\section*{Integrator gain and parasitic pole from measured $Q$}

\textbf{Problem.} A two-integrator resonator uses inverter-based transconductors with adjustable negative output conductance. Its frequency $f_0$ is stepped by changing both node capacitors $C$ together; all other settings stay fixed. The readings below are made up for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{lcccc}
$f_0$ (MHz) & 250 & 400 & 500 & 650 \\
$Q$ & 13.5 & 16.3 & 19.5 & 26.2
\end{tabular}
\end{center}

Each $Q$ has an independent relative standard uncertainty $r=0.01$. The frequencies and the design value $Q_0=25$ are taken as free of error. Find the dc gain $A_0$ of each integrator, its parasitic pole $f_p=\omega_p/2\pi$, and the change in negative conductance that restores $Q=Q_0$ at $f_r=500$ MHz.

\subsection*{1. Model}

Signals vary as $e^{st}$. Each node has capacitance $C$ and net output conductance $g>0$, the negative contribution included. One node also has the damping conductance $G_d$. The transconductance is $G_m(s)=g_m/(1+s/\omega_p)$, and the two transconductors form a loop of negative sign:
\begin{equation}
(sC+g)(sC+g+G_d)+G_m^2(s)=0 .
\end{equation}
Define $\omega_0=g_m/C$, $A_0=g_m/g$, $Q_0=g_m/G_d$, $x=s/\omega_0$ and $\epsilon=\omega_0/\omega_p$. Then
\begin{equation}
\left(x+\frac1{A_0}\right)\left(x+\frac1{A_0}+\frac1{Q_0}\right)(1+\epsilon x)^2+1=0 .
\end{equation}
Premise: $1/A_0$, $1/Q_0$ and $\epsilon$ are small and kept to first order. Put $x=i+\delta$. The linear terms give
\begin{equation}
2i\delta+i\left(\frac2{A_0}+\frac1{Q_0}\right)-2i\epsilon=0,
\qquad
\delta=-\frac1{A_0}-\frac1{2Q_0}+\epsilon .
\end{equation}
Since $\delta$ is real, $|x|=1$ to first order, so the pole frequency is $f_0=\omega_0/2\pi$. With $1/Q=-2\,\mathrm{Re}\,x/|x|$,
\begin{equation}
\boxed{\frac1Q=\frac1{Q_0}+\frac2{A_0}-\frac{2\omega_0}{\omega_p}}
\end{equation}
Finite gain lowers $Q$; excess phase raises it. If the right side is negative, the pole lies in the right half-plane and oscillation grows.

\subsection*{2. Inversion}

One frequency fixes one combination of the two unknowns. Changing $C$ alone separates them, because $A_0$, $Q_0$ and $\omega_p$ do not contain $C$. With $y=1/Q$ and $u=f_0/f_r$,
\begin{equation}
y=b-ku,\qquad b=\frac1{Q_0}+\frac2{A_0},\qquad k=\frac{2f_r}{f_p}.
\end{equation}
To first order $\sigma_y=\sigma_Q/Q^2=r/Q$. The weights are $w_i=Q_i^2/r^2$, held fixed at the measured $Q_i$. Define
\begin{equation}
S_n=\sum_i w_iu_i^n,\quad T_n=\sum_i w_iu_i^ny_i,\quad \Delta=S_0S_2-S_1^2 .
\end{equation}
Setting the derivatives of $\chi^2=\sum_i w_i(y_i-b+ku_i)^2$ to zero gives $S_0b-S_1k=T_0$ and $S_1b-S_2k=T_1$, hence
\begin{equation}
b=\frac{S_2T_0-S_1T_1}{\Delta},\qquad
k=\frac{S_1T_0-S_0T_1}{\Delta}.
\end{equation}
The data yield $b=9.69\,\%$ and $k=4.52\,\%$. The minimum $\chi^2$ is 1.75, below its expectation of 2 for four readings and two fitted parameters.

Separating the two unknowns by changing $C$ alone amounts to fitting a straight line to $1/Q$ against $f_0$, plotted here with the readings and the design level $1/Q_0$ for $Q_0=25$; all settings other than $C$ are fixed. Extrapolated to $f_0=0$, the line lies above the design level by $2/A_0$, which gives the gain, while its downward slope of magnitude $2/f_p$ gives the parasitic pole.

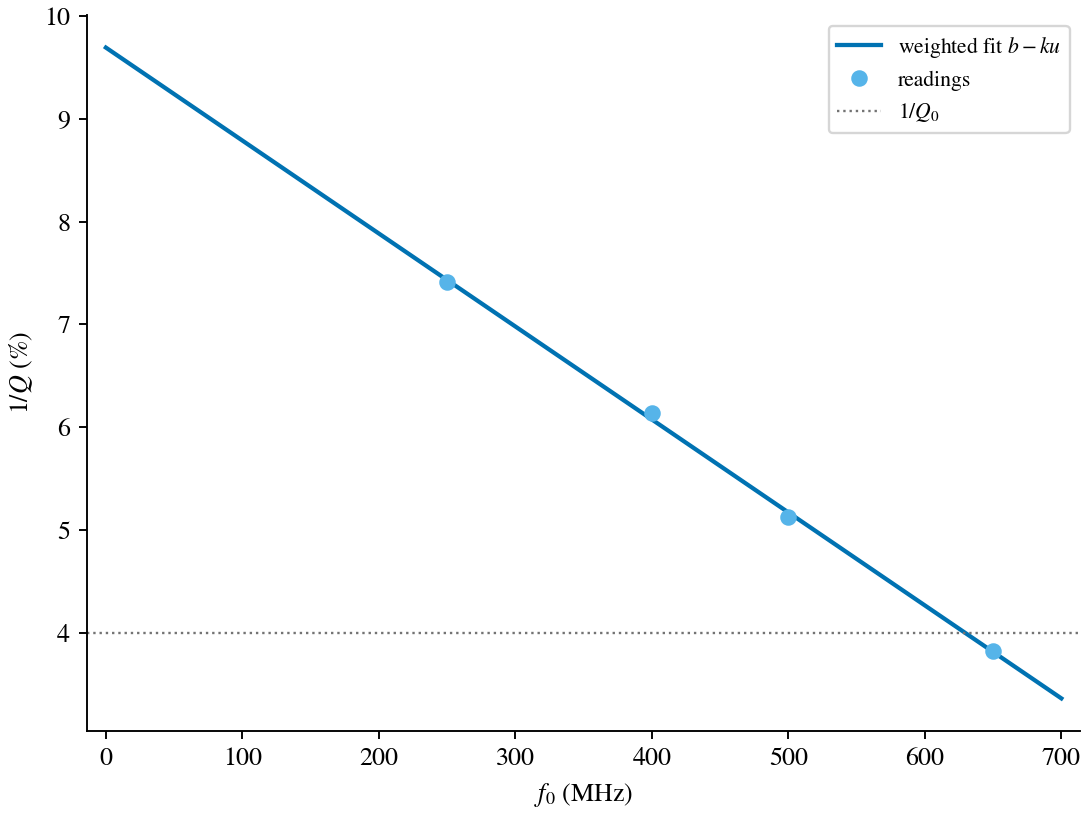

\subsection*{3. Errors}

Both estimates are linear in $y_i$:
\begin{equation}
\frac{\partial b}{\partial y_i}=\frac{w_i(S_2-S_1u_i)}{\Delta},\qquad
\frac{\partial k}{\partial y_i}=\frac{w_i(S_1-S_0u_i)}{\Delta}.
\end{equation}
Summing squares and products of these derivatives with $\sigma_{y_i}^2=1/w_i$ gives
\begin{equation}
\sigma_b^2=\frac{S_2}{\Delta},\qquad
\sigma_k^2=\frac{S_0}{\Delta},\qquad
\mathrm{cov}(b,k)=\frac{S_1}{\Delta}.
\end{equation}
From $A_0=2/(b-1/Q_0)$ and $f_p=2f_r/k$, to first order in the errors,
\begin{equation}
\sigma_{A_0}=\frac{A_0^2}{2}\,\sigma_b,\qquad
\sigma_{f_p}=\frac{f_p}{k}\,\sigma_k .
\end{equation}
The results are
\begin{equation}
A_0=35.1\pm 0.6,\qquad
f_p=(22.1\pm 0.5)\ \mathrm{GHz}.
\end{equation}

\subsection*{4. Setting the negative conductance}

Add a further negative conductance of magnitude $\gamma g_m$ at each node, with $g_m$ and $\omega_p$ unchanged. Then $1/A_0$ becomes $1/A_0-\gamma$, and at $f_r$
\begin{equation}
\frac1Q=b-k-2\gamma .
\end{equation}
Restoring $Q=Q_0$ requires
\begin{equation}
\gamma_c=\frac12\left(b-k-\frac1{Q_0}\right),\qquad
\sigma_{\gamma_c}=\frac12\sqrt{\frac{S_0+S_2-2S_1}{\Delta}} .
\end{equation}
Numerically $\gamma_c=(0.584\pm 0.013)\,\%$. It is positive: at $f_r$ the gain loss exceeds the phase enhancement, so more negative conductance is needed. Dropping the covariance would give an uncertainty of 0.068\,\%, which is too large because $b$ and $k$ err in the same direction.

Oscillation starts at
\begin{equation}
\gamma_{\rm osc}=\frac{b-k}{2}=\gamma_c+\frac1{2Q_0}=2.58\,\% .
\end{equation}

\textbf{Check.} Let $P(x)$ be the left side of the full quartic (2) and $x=p+iq$ with real $p$ and $q\ne0$. Then $\mathrm{Im}\,P=0$ gives $q^2=6P'(p)/P'''(p)$, and $\mathrm{Re}\,P=P(p)-q^2P''(p)/2+q^4P''''(p)/24=0$ fixes $p$. With the inferred parameters at $f_r$, the root near $x=i$ gives $Q=19.36$ before the adjustment; the first-order formula gives 19.35. With $\gamma=\gamma_c$ the quartic gives $Q=25.01$, against the target 25. Both pairs agree within 1\,\%.